Dear Marta,

The first calculation below is wrong. It puts the emergence of diffraction orders +1 and −1 at the same grazing angle although the beam is turned away from the line direction. After it come the symptom, the faulty line, the mended derivation and the size of the error for your Si₃N₄ lines.

CONVENTIONS

The surface is the xy plane, with z pointing up into vacuum. The lines run along x and repeat along y with period p. The beam comes down at grazing angle θ, measured from the surface. Its projection on the surface makes the azimuth φ with the lines, counted positive towards +y, with −90° < φ < 90°. With k = 2π/λ the incident wavevector is

k (cosθ cosφ, cosθ sinφ, −sinθ).

Order m gains 2πm/p along y. It leaves into the vacuum at angle αₘ above the surface, and it emerges where αₘ = 0. I write g = λ/p.

Your conditions are a photon energy of 680 eV and a pitch of 100 nm. They give λ = 1.82 nm and g = 0.01823. For the example I set φ = 0.3°.

WRONG ATTEMPT (the conclusion is false)

W1. For order +1, wavevector conservation gives
sin²α₊₁ = sin²θ − 2g cosθ sinφ − g².

W2. Setting this to zero and solving for cosθ gives
cosθ₊ = √(1 − g² cos²φ) − g sinφ,
so θ₊ = 1.311°.

W3. The grating has the same period towards +y and towards −y. Exchanging +1 for −1 therefore changes nothing, and θ₋ = θ₊.

W4. Wrong answer: both orders emerge at 1.311°, and the fluorescence scan has a single threshold position for the pair.

THE SYMPTOM

Put the beam at θ₊ and ask where order −1 goes. Its y component is k(cosθ sinφ − g), so

sin²α₋₁ = sin²θ + 2g cosθ sinφ − g².

At θ₊ the expression in W1 is zero. Subtracting it leaves

sin²α₋₁ = 4g cosθ₊ sinφ.

This is positive for φ > 0. In the example order −1 leaves at α₋₁ = 1.120°, whereas an order at its threshold must leave at 0°. So θ₊ is not the threshold of order −1.

THE FAULTY LINE

It is W3. The reflection y → −y does map the set of periods onto itself and order +1 onto order −1. But it also reflects the incident beam, and so turns φ into −φ. What the symmetry proves is

θ₋(φ) = θ₊(−φ).

W3 kept φ fixed while it changed the sign of m.

MENDED DERIVATION

Take a plane wave, elastic diffraction and an unbounded periodic grating. Translation symmetry along x conserves the x component of the wavevector, and periodicity along y changes the y component by 2πm/p. In units of k, the outgoing components are

x: cosθ cosφ
y: cosθ sinφ + mg
z: sinαₘ.

The outgoing wave in vacuum has the same wavenumber k, so the three squares add up to 1:

sin²αₘ = 1 − cos²θ cos²φ − (cosθ sinφ + mg)²
= sin²θ − 2mg cosθ sinφ − m²g².   (1)

The refractive index of Si₃N₄ does not enter (1), because the order is followed in the vacuum above the lines.

Now set (1) to zero, with m ≠ 0, and write C = cosθ:

C² + 2mg sinφ C + m²g² − 1 = 0.

For |m|g < 1 the product of the two roots, m²g² − 1, is negative. One root is therefore positive, and it is

cosθₘ = √(1 − m²g² cos²φ) − mg sinφ.   (2)

A threshold at θₘ > 0 also needs cosθₘ < 1. The quadratic must then be positive at C = 1, which means

2mg sinφ + m²g² > 0.   (3)

For φ ≥ 0, order +1 meets this condition. Order −1 meets it if sinφ < g/2, which here means φ < 0.522°. The example lies inside this range. For a larger φ, (1) with m = −1 is positive at every θ from 0° to 90°: order −1 is above the surface throughout the scan and has no threshold at all.

For the first orders (2) gives

cosθ₊ = √(1 − g² cos²φ) − g sinφ
cosθ₋ = √(1 − g² cos²φ) + g sinφ,

and by subtraction

cosθ₋ − cosθ₊ = 2g sinφ.   (4)

When both thresholds exist, they coincide at φ = 0 and separate at any other azimuth.

WHY FLUORESCENCE CAN SHOW IT

Take the yield to be proportional to the field intensity summed over the emitting atoms. The field depends on the vertical wavevector of each order, kz = k sinαₘ. Differentiating (1) with respect to θ and inserting (2) gives the slope of sin²αₘ at the threshold:

S = 2 sinθₘ √(1 − m²g² cos²φ).

It is positive, so the order passes from evanescent to propagating as θ increases through θₘ. Close to θₘ, to leading order,

kz = k √(S(θ − θₘ)),

which is imaginary below the threshold. Suppose the yield contains a term Re(B kz) with a complex coefficient B ≠ 0. Its slope then diverges at θₘ: from above if Re B ≠ 0, from below if Im B ≠ 0. That is the threshold feature. Its position follows from (2), while its strength depends on B and thus on the line profile and the materials.

SIZE OF THE ERROR

At φ = 0.3° the thresholds are

order +1: θ₊ = 1.311°
order −1: θ₋ = 0.682°.

At φ = 0 both would lie at 1.045°, between these two values. The wrong attempt places order −1 too high by 0.629°, which is 92.3 percent of its correct angle. It also merges two threshold positions into one.

Azimuth φ is varied in the figure, with the photon energy held at 680 eV and the pitch at 100 nm, and the curves give the thresholds θ₊ and θ₋ from (2). They cross only at φ = 0 and are mirror images of each other, as θ₋(φ) = θ₊(−φ) requires. At the marked azimuth of the example, order −1 emerges well below order +1.

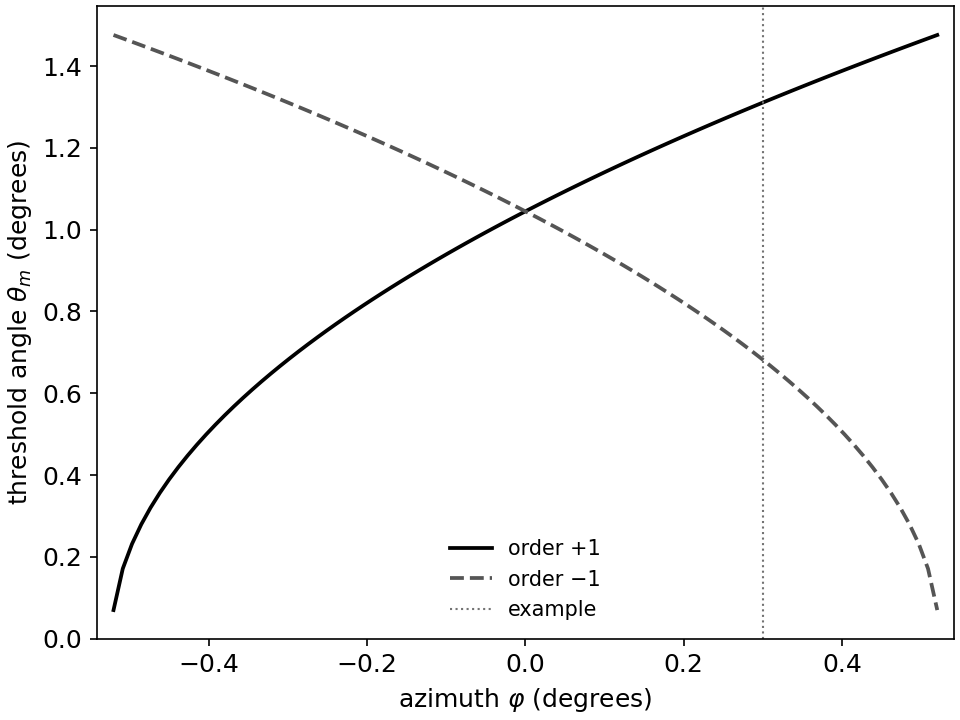

WHAT THE PAIR TELLS YOU

Multiplying the two cosines removes the azimuth:

cosθ₊ cosθ₋ = 1 − g².

If you find both features and know λ, the period follows without knowledge of φ:

p = λ / √(1 − cosθ₊ cosθ₋).

Equation (4) then gives the azimuth, sinφ = (cosθ₋ − cosθ₊)/(2g). The splitting that W3 discarded is thus a measure of how far the beam is turned from the lines.

Yours,
Henrik